# Hydrogen entering boron-doped silicon: comments on the exponential profile

**The statement under comment.** Hydrogen enters a half-space $x>0$ of silicon in which boron atoms of density $N$ act as traps of capture radius $R$. While the traps are nearly empty, and after a short initial transient, the free hydrogen is

$$C(x)\simeq C_0e^{-x/L},\qquad L=\frac{1}{\sqrt{4\pi RN}},$$

and the trapped hydrogen grows as

$$C_T(x,t)\simeq 4\pi RDNC_0\,t\,e^{-x/L}.$$

Here $C_0$ is the free concentration held at the surface, $D$ the diffusivity of free hydrogen and $t$ the time since exposure began. Concentrations are numbers per volume, averaged over planes parallel to the surface that are wide enough to hold many traps.

## Comment 1, on the premises

The derivation uses the following premises.

1. Free hydrogen moves by diffusion with constant $D$. Drift in an electric field is left out of the model.
2. The traps are immobile and randomly placed with uniform density $N$. Each holds at most one hydrogen atom, and a filled trap is inert.
3. A trapped atom stays trapped during the exposure.
4. An empty trap absorbs every free hydrogen atom that reaches the distance $R$ from its centre, with $R\ll L$. The capture coefficient has its steady value.
5. The crystal starts without hydrogen. From $t=0$ on, $C(0,t)=C_0$, and $C\to0$ deep inside.

## Comment 2, on "capture radius"

The factor $4\pi R D$ comes from steady diffusion to one absorbing sphere. Let $c(r)$ be the free concentration at distance $r$ from the trap centre, with $c(R)=0$ and $c\to c_\infty$ far away. Without sources in between, the inward current through each sphere is the same:

$$4\pi r^2D\frac{dc}{dr}=J .$$

Division by $4\pi r^2D$ and integration from $r$ to infinity give $c_\infty-c(r)=J/(4\pi Dr)$. The condition $c(R)=0$ then fixes the current:

$$c(r)=c_\infty\left(1-\frac Rr\right),\qquad J=4\pi RD\,c_\infty .$$

One empty trap therefore captures hydrogen at the rate $kC$, where

$$k=4\pi RD .$$

The dimension of $k$ is volume per time. The current carries one power of $R$: the area of the sphere contributes $R^2$, and the gradient at its surface contributes $1/R$.

## Comment 3, on the condition $R\ll L$

The other traps also drain the surroundings of the chosen one. Their effect can be estimated by treating them as a smooth sink of strength $kNc$, balanced far away by a supply $kNc_\infty$. The deficit $w=c_\infty-c$ then obeys $D\nabla^2w=kNw$. Since $kN/D=4\pi RN=1/L^2$,

$$\nabla^2w=\frac{w}{L^2},\qquad w(R)=c_\infty,\qquad w=c_\infty\frac Rr\,e^{-(r-R)/L}.$$

The inward current at the trap surface is

$$J=-4\pi R^2D\,w'(R)=4\pi R^2Dc_\infty\left(\frac1R+\frac1L\right)=4\pi RDc_\infty\left(1+\frac RL\right).$$

In this smooth-sink estimate, the overlap of the depleted zones raises $k$ by the fraction $R/L$. Premise 4 makes this fraction small, and the leading order $k=4\pi RD$ is kept.

The exponent of the profile needs a separate look. A larger $k$ multiplies $x/L$ by $\sqrt{1+R/L}$. Because $\sqrt{1+z}-1\le z/2$ for $z\ge0$, the exponent grows by at most $xR/(2L^2)$. The leading order thus serves at depths for which this quantity is small as well.

## Comment 4, on the balances behind the statement

The density of empty traps is $N-C_T$. Each capture removes one free atom and adds one trapped atom, so

$$\frac{\partial C}{\partial t}=D\frac{\partial^2C}{\partial x^2}-k(N-C_T)C,\qquad
\frac{\partial C_T}{\partial t}=k(N-C_T)C .$$

The second equation can be integrated at fixed $x$:

$$N-C_T(x,t)=N\exp\left[-k\int_0^tC(x,t')\,dt'\right].$$

The right side is positive, so the loss coefficient $k(N-C_T)$ is positive too.

Several inequalities below rest on the comparison principle for diffusion equations. Let $a(x,t)\ge0$ be bounded, and let a bounded function $v$ satisfy

$$\frac{\partial v}{\partial t}\ge D\frac{\partial^2v}{\partial x^2}-a\,v .$$

If $v\ge0$ at $t=0$ and at $x=0$, then $v\ge0$ throughout. The jump of the surface concentration at the single point $x=0$, $t=0$ does not affect this conclusion for bounded functions.

Applied to $v=C$ and to $v=C_0-C$, with $a=k(N-C_T)$, the principle gives $0\le C\le C_0$.

## Comment 5, on "nearly empty"

The phrase can be turned into a condition on time. Since $C\le C_0$ and $N-C_T\le N$, the filling rate is at most $kNC_0$. Hence, at every depth,

$$\frac{C_T}{N}\le\varepsilon,\qquad \varepsilon=kC_0t=4\pi RDC_0t .$$

"Nearly empty" is secured by $\varepsilon\ll1$. The loss term $k(N-C_T)C$ then lies between $(1-\varepsilon)kNC$ and $kNC$, and to leading order the free hydrogen obeys a linear equation:

$$\frac{\partial C}{\partial t}=D\frac{\partial^2C}{\partial x^2}-\frac C\tau,\qquad \tau=\frac1{kN}=\frac{L^2}{D}.$$

The time $\tau$ is the mean life of a free atom among empty traps.

## Comment 6, on the exponential itself

Setting the time derivative to zero leaves

$$\frac{d^2C}{dx^2}=\frac{kN}{D}\,C=4\pi RN\,C=\frac{C}{L^2}.$$

The general solution is $Ae^{-x/L}+Be^{x/L}$. Decay at depth requires $B=0$, and the surface value requires $A=C_0$. The steady profile is

$$C_s(x)=C_0e^{-x/L}.$$

The diffusivity has cancelled. Raising $D$ by some factor shortens the free lifetime $\tau=1/(4\pi RDN)$ by the same factor. In $L=\sqrt{D\tau}$, the product $D\tau=1/(4\pi RN)$ is free of $D$.

## Comment 7, on "quasi-steady"

The crystal starts empty, so the steady profile must first build up. Let $V(x,t)$ solve the linear equation of Comment 5 with $V(x,0)=0$ and $V(0,t)=C_0$. The shortfall $w=C_s-V$ (a new use of the letter) satisfies

$$\frac{\partial w}{\partial t}=D\frac{\partial^2w}{\partial x^2}-\frac w\tau,\qquad w(x,0)=C_s(x),\qquad w(0,t)=0 .$$

The function $C_0e^{-t/\tau}$ solves the same equation, starts no lower than $w$ and stays above it at the surface. Comparison gives

$$0\le w\le C_0e^{-t/\tau}.$$

Dividing by $C_s$ turns this into a relative error of at most $e^{x/L-t/\tau}$. The profile is therefore established down to depth $x$ once $t/\tau-x/L\gg1$.

## Comment 8, on the hydrogen missed during the transient

Trapped hydrogen records the whole history of $C$, so the initial shortfall leaves a trace in it. Define the accumulated shortfall $u(x)=\int_0^\infty w\,dt$, which lies between $0$ and $C_0\tau$ by the bound above. Integrating the equation for $w$ over all times gives

$$-C_s=D\frac{d^2u}{dx^2}-\frac u\tau,\qquad u(0)=0 .$$

Try $u=Axe^{-x/L}$. Its second derivative is $A\left(x/L^2-2/L\right)e^{-x/L}$. Because $D/L^2=1/\tau$, the terms in $x$ cancel, and what remains is

$$-\frac{2AD}{L}=-C_0,\qquad A=\frac{C_0L}{2D}.$$

A homogeneous part $A_1e^{-x/L}+B_1e^{x/L}$ could be added. Boundedness removes $B_1$, and $u(0)=0$ then removes $A_1$. With $L/D=\tau/L$,

$$u(x)=C_s(x)\,\frac{\tau x}{2L}.$$

Since $w\ge0$, the shortfall accumulated up to time $t$ is at most $u$. Therefore

$$C_s\left(t-\frac{\tau x}{2L}\right)\le\int_0^tV\,dt'\le C_s\,t .$$

For the linear problem at late times, the transient acts as a delay $\tau x/(2L)$, which grows in proportion to depth.

## Comment 9, on the linear growth of trapped hydrogen

Inserting $C=C_s$ and $N-C_T\simeq N$ into the trapping equation gives a rate that is constant in time. Its integral from an empty start is

$$G(x,t)=kNC_0\,t\,e^{-x/L}=4\pi RDNC_0\,t\,e^{-x/L}.$$

The two approximations can be controlled together, in the full equations of Comment 4. Fix the final time $t$, with $\varepsilon=kC_0t<1$. At all earlier times $C_T\le\varepsilon N$.

*Upper side.* Let $U=C_0e^{-x\sqrt{1-\varepsilon}/L}$. Then $DU''=(1-\varepsilon)kNU$, and

$$\frac{\partial U}{\partial t}-DU''+k(N-C_T)U=k(\varepsilon N-C_T)U\ge0 .$$

Comparison of $U$ with $C$ gives $C\le U$. The trapping rate is thus at most $kNU$, and $C_T\le kNUt$.

*Lower side.* The solution $V$ of Comment 7 loses hydrogen as if all traps stayed empty:

$$\frac{\partial V}{\partial t}-D\frac{\partial^2V}{\partial x^2}+k(N-C_T)V=-kC_TV\le0 .$$

Comparison gives $C\ge V$. The trapping rate is at least $(1-\varepsilon)kNV$, and Comment 8 supplies the time integral of $V$.

Division by $G$ combines both sides:

$$(1-\varepsilon)\left(1-\frac{\tau x}{2Lt}\right)\le\frac{C_T}{G}\le\exp\left[\left(1-\sqrt{1-\varepsilon}\right)\frac xL\right].$$

The same functions enclose the free hydrogen:

$$1-e^{x/L-t/\tau}\le\frac{C}{C_s}\le\exp\left[\left(1-\sqrt{1-\varepsilon}\right)\frac xL\right].$$

At fixed $x/L$, all these bounds tend to 1 when $\varepsilon\to0$ and $t/\tau\to\infty$. This proves both formulas of the opening statement for the rate equations.

The two limits are compatible when the free hydrogen is dilute compared with the traps. From $\varepsilon=(C_0/N)(t/\tau)$, the time window is

$$\tau\ll t\ll\frac{N}{C_0}\,\tau ,$$

which is wide if $C_0\ll N$.

## Comment 10, on the hydrogen account

The flux entering through the surface is

$$-D\left.\frac{dC_s}{dx}\right|_{x=0}=\frac{DC_0}{L}.$$

The total trapping rate per area is

$$\int_0^\infty kNC_0e^{-x/L}dx=kNC_0L=\frac{DC_0}{L},$$

where $kN=D/L^2$ was used. The two agree, as a steady free population requires. The trapped dose per area is accordingly

$$Q=\frac{DC_0t}{L}=DC_0t\sqrt{4\pi RN}.$$

At fixed $D$, $C_0$, $R$ and $t$, a fourfold boron density halves the depth scale, quadruples the trapped concentration at the surface and doubles the dose.

The free and trapped profiles have the same shape, with the ratio

$$\frac{G}{C_s}=kNt=\frac t\tau .$$

In the window of Comment 9 this ratio is large, so most of the hydrogen is trapped.

## Comment 11, on reading the profile backwards

The logarithm of the trapped profile is a straight line in depth:

$$\ln G=\ln(kNC_0t)-\frac xL .$$

Its slope gives $L$, and with known $N$ it gives the capture radius $R=1/(4\pi NL^2)$. Neither $D$, nor $C_0$, nor $t$ enters. The surface value divided by $4\pi RNt$ gives the product $DC_0$. A single such profile leaves the two factors of this product undetermined.

## Comment 12, a short exposure in numbers

Take a model of silicon with a boron density of 1 × 10¹⁸ cm$^{-3}$, exposed to hydrogen for 5 s. Three parameters are assumed: a capture radius of 0.5 nm, a diffusivity of 1 × 10⁻¹⁰ cm$^2$/s and a free surface concentration of 1 × 10¹⁴ cm$^{-3}$. The results belong to this model.

The capture coefficient is $k=4\pi RD=$ 6.28 × 10⁻¹⁷ cm$^3$/s. From it follow the scales that decide whether the formulas apply:

| Quantity | Value |
|---|---|
| Decay length $L$ | 12.6 nm |
| Free lifetime $\tau$ | 15.9 ms |
| Exposure in lifetimes, $t/\tau$ | 314 |
| Bound on trap filling, $\varepsilon$ | 0.0314 |
| Overlap correction, $R/L$ | 0.0396 |

The exposure lasts many free lifetimes, while the filling bound and the overlap correction stay well below 1. The formulas then give:

| Depth | Free hydrogen (cm$^{-3}$) | Trapped hydrogen (cm$^{-3}$) |
|---|---|---|
| 0 | 10¹⁴ | 3.14 × 10¹⁶ |
| 30 nm | 9.27 × 10¹² | 2.91 × 10¹⁵ |

At the depth of 30 nm, the bounds of Comment 9 place the ratio $C_T/G$ between 0.965 and 1.04. These bounds concern the rate equations with $k=4\pi RD$. The overlap correction of Comment 3 would raise the exponent $x/L=$ 2.38 by at most 0.0471.

The trapped dose is $Q=DC_0t/L=$ 3.96 × 10¹⁰ cm$^{-2}$. In this model, the short exposure leaves trapped hydrogen with a surface concentration of 3.14 × 10¹⁶ cm$^{-3}$ and a decay length of 12.6 nm.

The depth $x$ is varied in the plot of the free and trapped hydrogen given by the formulas, with $N=$ 1 × 10¹⁸ cm$^{-3}$, $R=$ 0.5 nm, $D=$ 1 × 10⁻¹⁰ cm$^2$/s, $C_0=$ 1 × 10¹⁴ cm$^{-3}$ and $t=$ 5 s held fixed. On the logarithmic scale both profiles are straight lines of the same slope, and the trapped hydrogen lies above the free hydrogen by the factor $t/\tau=$ 314 at every depth. The vertical line marks the decay length $L$, where each concentration has fallen to $1/e$ of its surface value.

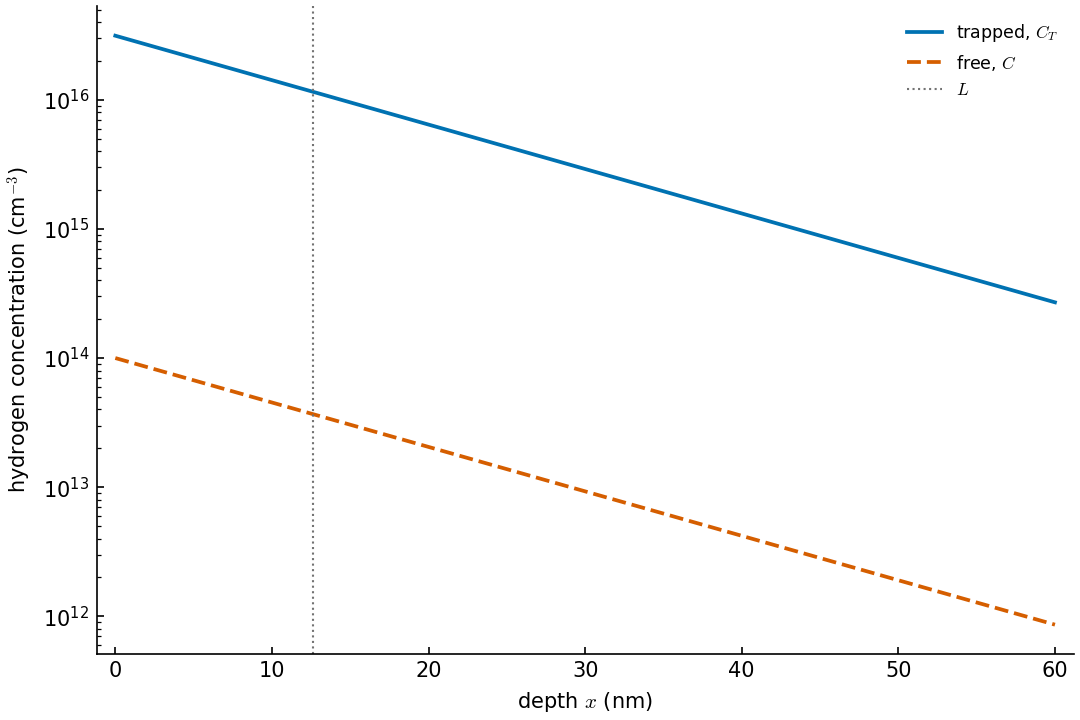

